# Inferring the hot spot of an eight-level pupil shaper

A silica diffuser has eight equally populated, equally spaced height levels. It was designed for 248 nm but is lit at 193 nm. Its undiffracted light forms an unwanted pole at the centre of the pupil. Your task is to find the phase error and the transmission from two power readings.

## The model

The premises are:

- Collimated light arrives at normal incidence on a thin scalar phase element, in surroundings of index 1.
- The pattern repeats periodically, so the undiffracted amplitude is the area average of the transmitted field.
- Every level has the same power transmission $T$.

Level $m=0,\dots,7$ has height $md$ and phase $m\psi$, with extra silica path counted as positive phase. Write

$$\psi=\frac{2\pi(n-1)d}{\lambda}=\frac{2\pi(1+e)}{8}.$$

Here $e$ is the fractional error in the phase step $\psi$. The design, marked by subscript 0, has $(n_0-1)d_0/\lambda_0=1/8$. Therefore

$$1+e=g\,\frac{\lambda_0}{\lambda},\qquad g=\frac{d\,(n-1)}{d_0\,(n_0-1)}.$$

**Predict:** what does averaging the eight phase factors give?

It gives a geometric sum. The undiffracted fraction of the *transmitted* power is

$$\eta_8=\left|\frac18\sum_{m=0}^{7}e^{im\psi}\right|^2=\frac{\sin^2(\pi e)}{8^2\sin^2[\pi(1+e)/8]}.$$

**Pause:** if $T$ were known, would one reading of $T\eta_8$ fix $e$ between 0 and 1?

No. The fraction $\eta_8$ is zero at both ends and positive between them, so every value below its maximum occurs at least twice. A second reading is needed, and it can also supply $T$.

## The data

A test patch on the same plate contains equal areas of levels 0 and 4, with the same $d$ and $T$. The readings below were made for this exercise and rounded as data are. Each is undiffracted power divided by the power incident on that region.

| Region | Reading | Standard uncertainty |
|---|---:|---:|
| Eight-level diffuser, $Q_8$ | 0.0471 | 0.0005 |
| Two-level patch, $Q_2$ | 0.334 | 0.003 |

The uncertainties include rounding and are independent. Take $0<e<1$ as the branch to be searched.

## Inversion

For the patch, the same averaging gives

$$\eta_2=\left|\frac{1+e^{4i\psi}}2\right|^2=\cos^2(2\psi)=\sin^2\frac{\pi e}{2}.$$

**Predict:** which combination of readings removes $T$?

The ratio does, because $Q_8=T\eta_8$ and $Q_2=T\eta_2$. With $z=e^{i\psi}$, the eight-term sum factors as $(1+z)(1+z^2)(1+z^4)$. The last factor cancels against the patch, leaving

$$\frac{Q_8}{Q_2}=\cos^2\frac{\psi}{2}\cos^2\psi=\frac{(1+c)c^2}{2},\qquad c=\cos\psi.$$

So solve

$$c^3+c^2=2Q_8/Q_2.$$

On the chosen branch $c$ is positive. The left side increases for positive $c$, so there is one such root: $c=$ 0.4422. Then

$$e=\frac4\pi\arccos c-1,\qquad T=\frac{Q_2}{\sin^2(\pi e/2)}.$$

The results are $e=$ 0.4168 and $T=$ 0.901.

Two curves cross at the inferred pair of $e$ and $T$: each shows the transmission that one reading alone would require at a given phase error, with $Q_8=$ 0.0471 and $Q_2=$ 0.334 held fixed. Near the crossing the eight-level curve is almost flat, while the two-level curve falls steeply.

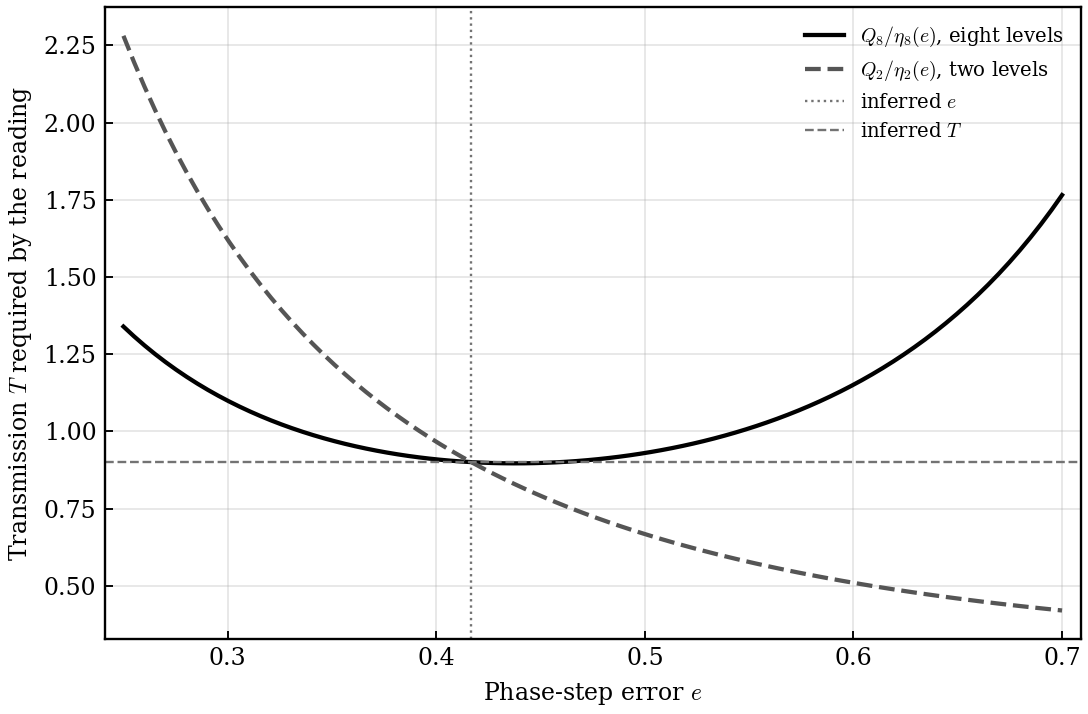

## Carrying the errors through

Let $\delta_8=dQ_8/Q_8$ and $\delta_2=dQ_2/Q_2$. Differentiating the logarithms of the two readings gives

$$\delta_8=\frac{dT}{T}+s_8\,de,\qquad \delta_2=\frac{dT}{T}+s_2\,de,$$

with

$$s_8=2\pi\cot(\pi e)-\frac\pi4\cot\frac{\pi(1+e)}8,\qquad s_2=\pi\cot\frac{\pi e}{2}.$$

**Predict:** what happens when you subtract the equations?

The transmission error drops out. With $D=s_2-s_8$,

$$de=\frac{\delta_2-\delta_8}{D},\qquad \frac{dT}{T}=\frac{s_2\delta_8-s_8\delta_2}{D}.$$

Let $r_8$ and $r_2$ be the relative standard uncertainties of the readings. Independence removes the cross terms in the variances, so to first order

$$\sigma_e=\frac{\sqrt{r_8^2+r_2^2}}{D},\qquad \frac{\sigma_T}{T}=\frac{\sqrt{s_2^2r_8^2+s_8^2r_2^2}}{D}.$$

Here $s_8=$ 0.419, $s_2=$ 4.09 and $D=$ 3.67. Hence $\sigma_e=$ 0.0038 and $\sigma_T=$ 0.011.

## What the data reveal

The inferred hot spot contains $\eta_8=$ 5.23 % of the transmitted power.

**Predict:** is its relative uncertainty larger or smaller than that of $Q_8$?

It is smaller. Since $d\eta_8/\eta_8=s_8\,de$, the relative uncertainty is $|s_8|\sigma_e=$ 0.16 %, against 1.1 % for $Q_8$. The ratio has removed the common transmission, and $s_8$ is smaller than $D$.

Finally, with the wavelengths taken as exact,

$$g=(1+e)\frac{\lambda}{\lambda_0},\qquad \sigma_g=\sigma_e\frac{\lambda}{\lambda_0}.$$

This gives $g=$ 1.1026 with standard uncertainty 0.0029.

**Last question:** can these readings separate an etch-depth error from the change of refractive index?

They cannot. Both readings depend on $d/d_0$ and $(n-1)/(n_0-1)$ through their product $g$ alone. An independent value of either factor would determine the other.